\section*{Question}

I am trying to understand the forward drop of a silicon planar IGBT of the 6.5~kV class, with a drift region of 650~$\mu$m and a carrier lifetime of 30~$\mu$s. The model I was given puts a PiN diode of base width $2d$ in series with a MOS channel in its linear region:
\begin{equation}
V_{\mathrm{ON}}=\frac{2kT}{q}\ln\!\left[\frac{Jd}{2qD_a n_i F(d/L_a)}\right]+\frac{J\,p\,L_{\mathrm{ch}}}{\mu_{\mathrm{ni}}C_{\mathrm{ox}}(V_G-V_T)},
\label{eq:asked}
\end{equation}
\begin{equation}
F(\delta)=\frac{\delta\tanh\delta\;e^{-qV_M/2kT}}{\sqrt{1-\frac14\tanh^4\delta}} .
\label{eq:F}
\end{equation}
Here $V_M$ is the drop across the middle region and $p$ is the cell width fed by one channel. Where do the factor 2 in front of the logarithm and the $\frac14$ come from? Why is $V_M$ not a separate term? And why does the curve have a knee followed by a resistive slope?

\section*{Answer}

The logarithm collects the carrier concentrations at both ends of the base, the $\frac14$ comes from a mobility ratio of 3, and $V_M$ is already inside $F$. The derivation below establishes each point.

\subsection*{1. Premises and conventions}

The $x$ axis runs from the P$^+$ collector at $x=-d$ to the emitter-side end of the base at $x=+d$. The current density $J>0$ points along $+x$, and $q>0$ is the elementary charge. I write $U=kT/q$, and I call the electron and hole concentrations $n$ and $h$, because $p$ is taken by the cell width.

\begin{enumerate}
\item The base is one-dimensional, quasi-neutral and in steady state.
\item Injection is high: $n$ is much larger than the donor concentration $N_D$ and than $n_i$. Neutrality then gives $h=n$.
\item Recombination in the base proceeds at the rate $n/\tau$ with constant $\tau$. The mobilities $\mu_n$ and $\mu_h$ are constant, with $\mu_n>\mu_h$.
\item Carriers are nondegenerate, so $D_n=U\mu_n$ and $D_h=U\mu_h$.
\item The end regions inject ideally: the electron current vanishes at $x=-d$ and the hole current vanishes at $x=+d$. The electron-rich layer under the gate acts as the N$^+$ end.
\item The hole quasi-Fermi potential is continuous from the collector to $x=-d$. The electron quasi-Fermi potential is continuous from $x=+d$ to the drain end of the channel. Contacts and connecting layers add no drop.
\end{enumerate}

\subsection*{2. The ambipolar equation}

With $h=n$, drift and diffusion give
\begin{equation}
J_n=q\mu_n nE+qD_n\frac{dn}{dx},\qquad
J_h=q\mu_h nE-qD_h\frac{dn}{dx}.
\label{eq:dd}
\end{equation}
Adding the two and solving for the field yields
\begin{equation}
E=\frac{J}{q(\mu_n+\mu_h)n}-U b\,\frac{1}{n}\frac{dn}{dx},
\qquad b=\frac{\mu_n-\mu_h}{\mu_n+\mu_h}.
\label{eq:E}
\end{equation}
Putting this field back into $J_n$ removes $E$. The coefficient of $q\,dn/dx$ becomes
\begin{equation}
D_n-\frac{\mu_n(D_n-D_h)}{\mu_n+\mu_h}
=\frac{\mu_hD_n+\mu_nD_h}{\mu_n+\mu_h}
=\frac{2D_nD_h}{D_n+D_h}\equiv D_a ,
\end{equation}
where the Einstein relations were used in the last step. Since $\mu_n/(\mu_n+\mu_h)=(1+b)/2$,
\begin{equation}
J_n=\frac{1+b}{2}\,J+qD_a\frac{dn}{dx}.
\label{eq:Jn}
\end{equation}
In steady state, electron continuity reads $dJ_n/dx=qn/\tau$, while the total $J$ does not depend on $x$. Differentiating \eqref{eq:Jn} therefore gives
\begin{equation}
\frac{d^2n}{dx^2}=\frac{n}{L_a^2},\qquad L_a=\sqrt{D_a\tau}.
\label{eq:amb}
\end{equation}

\subsection*{3. The carrier profile}

At the collector end $J_n=0$, and at the emitter end $J_n=J$. Equation \eqref{eq:Jn} turns these two conditions into slopes:
\begin{equation}
\left.\frac{dn}{dx}\right|_{-d}=-\frac{(1+b)J}{2qD_a},\qquad
\left.\frac{dn}{dx}\right|_{+d}=+\frac{(1-b)J}{2qD_a}.
\label{eq:bc}
\end{equation}
The general solution of \eqref{eq:amb} is $n=A\cosh(x/L_a)+B\sinh(x/L_a)$. With $\delta=d/L_a$, half the difference and half the sum of the two slopes give
\begin{equation}
\frac{A}{L_a}\sinh\delta=\frac{J}{2qD_a},\qquad
\frac{B}{L_a}\cosh\delta=-\frac{bJ}{2qD_a}.
\end{equation}
Hence
\begin{equation}
n(x)=\frac{JL_a}{2qD_a}\,g\!\left(\frac{x}{L_a}\right),\qquad
g(u)=\frac{\cosh u}{\sinh\delta}-b\,\frac{\sinh u}{\cosh\delta}.
\label{eq:n}
\end{equation}
As a check, integrating $qn/\tau$ over the base returns $J$: every electron that enters at $x=+d$ recombines with a hole that entered at $x=-d$.

The end values follow from $g(\mp\delta)=\coth\delta\pm b\tanh\delta$. Their product is
\begin{equation}
n(-d)\,n(d)=\left(\frac{JL_a}{2qD_a}\right)^{2}\coth^2\delta\,\left(1-b^2\tanh^4\delta\right).
\label{eq:prod}
\end{equation}
For $\mu_n=3\mu_h$ one has $b=\frac12$, and $b^2$ is the $\frac14$ in \eqref{eq:F}. For another mobility ratio, $b^2$ takes its place.

\subsection*{4. The voltage across the PiN section}

Let $\psi$ be the electrostatic potential, and let $\zeta_n$ and $\zeta_h$ be the quasi-Fermi potentials, defined for nondegenerate carriers by
\begin{equation}
n=n_i e^{(\psi-\zeta_n)/U},\qquad h=n_i e^{(\zeta_h-\psi)/U}.
\end{equation}
By premise 6, the voltage across the diode section is the hole quasi-Fermi potential at the collector end minus the electron quasi-Fermi potential at the emitter end. With $h=n$,
\begin{equation}
V_D=\zeta_h(-d)-\zeta_n(d)
=\psi(-d)-\psi(d)+U\ln\frac{n(-d)\,n(d)}{n_i^2}.
\label{eq:VD1}
\end{equation}
The potential difference is the middle-region drop,
\begin{equation}
V_M=\psi(-d)-\psi(d)=\int_{-d}^{d}E\,dx .
\end{equation}
Both end concentrations are proportional to $J$. The logarithm in \eqref{eq:VD1} therefore contains $J^2$, and taking the square root of its argument produces the prefactor $2U=2kT/q$. Inserting \eqref{eq:prod},
\begin{equation}
V_D=2U\ln\!\left[\frac{JL_a\coth\delta\,\sqrt{1-b^2\tanh^4\delta}}{2qD_an_i}\right]+V_M .
\label{eq:VD2}
\end{equation}
Now write $L_a\coth\delta=d/(\delta\tanh\delta)$ and $V_M=2U\ln e^{V_M/2U}$. Everything fits into one logarithm:
\begin{equation}
V_D=2U\ln\!\left[\frac{Jd}{2qD_an_iF(\delta)}\right],\qquad
F(\delta)=\frac{\delta\tanh\delta\;e^{-V_M/2U}}{\sqrt{1-b^2\tanh^4\delta}} .
\label{eq:VD3}
\end{equation}
This is why $V_M$ is not a separate term in \eqref{eq:asked}. Adding it again would count it twice.

\subsection*{5. The middle-region drop}

To use $F$ one needs $V_M$, which follows from \eqref{eq:E} and \eqref{eq:n}. With $x=L_au$, the first part of the field contributes
\begin{equation}
\frac{J\,dx}{q(\mu_n+\mu_h)n}=\frac{2D_a}{\mu_n+\mu_h}\,\frac{du}{g(u)}
=U(1-b^2)\,\frac{du}{g(u)},
\end{equation}
because $2D_a/(\mu_n+\mu_h)=4U\mu_n\mu_h/(\mu_n+\mu_h)^2$. The second part integrates to $-Ub\ln[g(\delta)/g(-\delta)]$. Together,
\begin{equation}
V_M=U\left[(1-b^2)\,S+b\ln\frac{\coth\delta+b\tanh\delta}{\coth\delta-b\tanh\delta}\right],
\qquad S=\int_{-\delta}^{\delta}\frac{du}{g(u)} .
\label{eq:VM}
\end{equation}
The current has cancelled: more current needs more field at a given concentration, but the concentration rises in the same proportion. Under the premises, $V_M/U$ and $F$ are functions of $\delta$ and $b$, and do not depend on $J$.

The integral $S$ has a closed form. Since $0<b<1$, the two hyperbolic terms of $g$ combine into
\begin{equation}
g(u)=G\cosh(u-u_0),\quad
G=\sqrt{\frac{1}{\sinh^2\delta}-\frac{b^2}{\cosh^2\delta}},\quad
\tanh u_0=b\tanh\delta .
\label{eq:G}
\end{equation}
An antiderivative of $1/\cosh y$ is $\arctan(\sinh y)$, which is odd in $y$, so
\begin{equation}
S=\frac{1}{G}\Big[\arctan\sinh(\delta-u_0)+\arctan\sinh(\delta+u_0)\Big].
\label{eq:S}
\end{equation}
Equation \eqref{eq:G} also shows where the stored charge is thinnest: at $x=L_au_0$, which lies inside the base because $b<1$. The concentration there is $n_{\min}=JL_aG/(2qD_a)$. Premise 2 thus requires
\begin{equation}
J\gg J_h=\frac{2qD_aN_D}{L_aG},
\label{eq:Jh}
\end{equation}
together with $n_{\min}\gg n_i$.

\subsection*{6. The channel}

The hole current vanishes at $x=+d$, so electrons carry the whole current there, and all of it passes through the channel. For a channel of width $Z$ fed by a strip of base of width $p$, the current is $I=JpZ$.

Let $v$ be the channel potential relative to the emitter. It rises from 0 at the emitter end to $V_{\mathrm{ch}}$ at the drain end. In the gradual-channel approximation the mobile charge per area has the magnitude $C_{\mathrm{ox}}(V_G-V_T-v)$, with $V_G$ measured from the emitter and a constant threshold $V_T$. With a constant channel mobility $\mu_{\mathrm{ni}}$ and drift alone, integrating the current over the length $L_{\mathrm{ch}}$ gives
\begin{equation}
I L_{\mathrm{ch}}=\mu_{\mathrm{ni}}ZC_{\mathrm{ox}}\int_0^{V_{\mathrm{ch}}}(V_G-V_T-v)\,dv
=\mu_{\mathrm{ni}}ZC_{\mathrm{ox}}\left[(V_G-V_T)V_{\mathrm{ch}}-\tfrac12V_{\mathrm{ch}}^2\right].
\label{eq:ch}
\end{equation}
The linear region is defined by $V_{\mathrm{ch}}\ll 2(V_G-V_T)$, where the quadratic term drops out. Setting $I=JpZ$ cancels $Z$:
\begin{equation}
V_{\mathrm{ch}}=JR_{\mathrm{ch}},\qquad
R_{\mathrm{ch}}=\frac{pL_{\mathrm{ch}}}{\mu_{\mathrm{ni}}C_{\mathrm{ox}}(V_G-V_T)} .
\label{eq:Rch}
\end{equation}
$R_{\mathrm{ch}}$ is a resistance times an area. It contains $p$ because a wider cell forces more current through the same channel.

\subsection*{7. The sum, the knee and the slope}

The two sections carry the same current, and their voltages add. Hence $V_{\mathrm{ON}}=V_D+V_{\mathrm{ch}}$, which is \eqref{eq:asked} once $b=\frac12$ is inserted.

The shape follows from the differential resistance. Since $F$ does not depend on $J$,
\begin{equation}
\frac{dV_{\mathrm{ON}}}{dJ}=\frac{2U}{J}+R_{\mathrm{ch}} .
\label{eq:slope}
\end{equation}
The first term belongs to the diode and falls as $1/J$; the second is constant. They are equal at
\begin{equation}
J_*=\frac{2U}{R_{\mathrm{ch}}}=\frac{2kT}{q}\,\frac{\mu_{\mathrm{ni}}C_{\mathrm{ox}}(V_G-V_T)}{pL_{\mathrm{ch}}},
\label{eq:Jstar}
\end{equation}
which I take as the definition of the knee. Let $V_*$ be the forward drop at $J_*$, and let $j=J/J_*$. Subtracting $V_*$ from $V_{\mathrm{ON}}$ removes $F$, $n_i$ and $d$:
\begin{equation}
V_{\mathrm{ON}}-V_*=2U\left(\ln j+j-1\right).
\label{eq:shape}
\end{equation}
Exponentiating gives $j\,e^{j}=\exp[1+(V_{\mathrm{ON}}-V_*)/2U]$. The current is therefore explicit in terms of the Lambert function $W$, defined by $We^W=z$:
\begin{equation}
J=J_*\,W\!\left(\exp\!\left[1+\frac{V_{\mathrm{ON}}-V_*}{2U}\right]\right).
\label{eq:W}
\end{equation}
For $j\ll1$ the factor $e^j$ tends to 1, and the current grows as $\exp(qV_{\mathrm{ON}}/2kT)$. This is the diode-like part, provided that \eqref{eq:Jh} still holds. For $j\gg1$ the slope \eqref{eq:slope} tends to $R_{\mathrm{ch}}$, which is the resistive part. The base thickness and the lifetime shift the curve along the voltage axis through $d$ and $F$; within these premises they do not change its shape.

\subsection*{8. Numerical illustration}

Take your device at $T=$ 300~K, $J=$ 50~A/cm$^2$ and $V_G=$ 15~V. The drift region is the base, so $d$ is half of 650~$\mu$m, and 30~$\mu$s serves as the high-injection lifetime. The remaining parameters are assumed:
\begin{itemize}
\item base mobilities $\mu_n=$ 1350 and $\mu_h=$ 450~cm$^2$/(V\,s), and donor concentration $N_D=$ 10¹³~cm$^{-3}$;
\item $\sqrt{N_CN_V}=$ 2.5 × 10¹⁹~cm$^{-3}$ for the geometric mean of the effective band densities;
\item cell width $p=$ 20~$\mu$m, channel length $L_{\mathrm{ch}}=$ 1.5~$\mu$m, channel mobility $\mu_{\mathrm{ni}}=$ 400~cm$^2$/(V\,s) and threshold $V_T=$ 5~V;
\item a gate oxide of thickness 100~nm and relative permittivity 3.9, which fix $C_{\mathrm{ox}}$ as permittivity over thickness.
\end{itemize}

\textbf{Intrinsic concentration.} The fundamental gap of silicon is $E_g=$ 1.12~eV at 300~K (compiled value, Wing 2021). For nondegenerate bands, $n_i=\sqrt{N_CN_V}\,e^{-E_g/2kT}=$ 9.78 × 10⁹~cm$^{-3}$.

\textbf{Base.} The mobilities give $b=\frac12$ and $D_a=$ 17.5~cm$^2$/s. Hence $L_a=$ 229~$\mu$m and $\delta=$ 1.42. Equations \eqref{eq:VM} and \eqref{eq:S} give $V_M=$ 0.10~V, and \eqref{eq:VD3} gives $F=$ 0.201. The diode section then drops
\begin{equation}
V_D=\text{0.97}~\mathrm{V}.
\end{equation}
The lowest concentration in the base is $n_{\min}=$ 9.40 × 10¹⁶~cm$^{-3}$, more than a thousand times $N_D$, so the high-injection premise is met. The current scale in \eqref{eq:Jh} is $J_h=$ 5.3~mA/cm$^2$.

\textbf{Channel.} Equation \eqref{eq:Rch} gives $R_{\mathrm{ch}}=$ 2.2~m$\Omega$\,cm$^2$ and $V_{\mathrm{ch}}=$ 0.11~V. Keeping the quadratic term of \eqref{eq:ch} would raise this drop by 0.55 percent.

\textbf{Total.} The model's forward drop is
\begin{equation}
V_{\mathrm{ON}}=V_D+V_{\mathrm{ch}}=\text{1.08}~\mathrm{V}.
\end{equation}
The knee lies at $J_*=$ 23.8~A/cm$^2$, below the operating current. The slope at the operating point is 3.2~m$\Omega$\,cm$^2$, of which the diode supplies 1.0 and the channel 2.2. At this current the diode section accounts for most of the voltage, while the channel accounts for most of the slope.

The forward drop $V_{\mathrm{ON}}$ is varied in the plot of the current density $J$ from \eqref{eq:W}, with $T=$ 300~K, $V_G=$ 15~V and the other device parameters of this section held fixed. The current first rises exponentially, as in a diode, and above the knee at $V_*=$ 0.99~V the curve straightens towards the slope $1/R_{\mathrm{ch}}$ set by the channel.

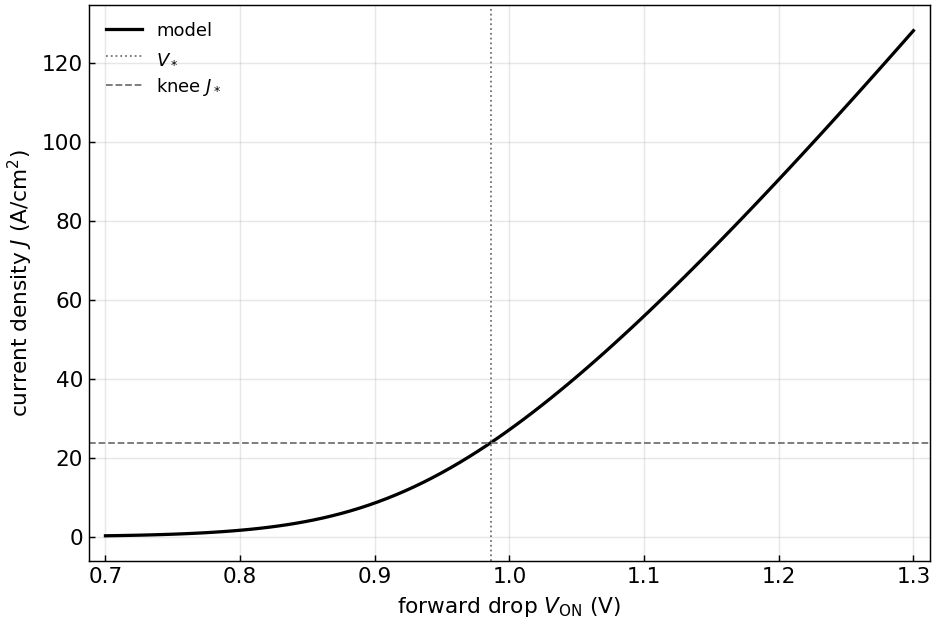

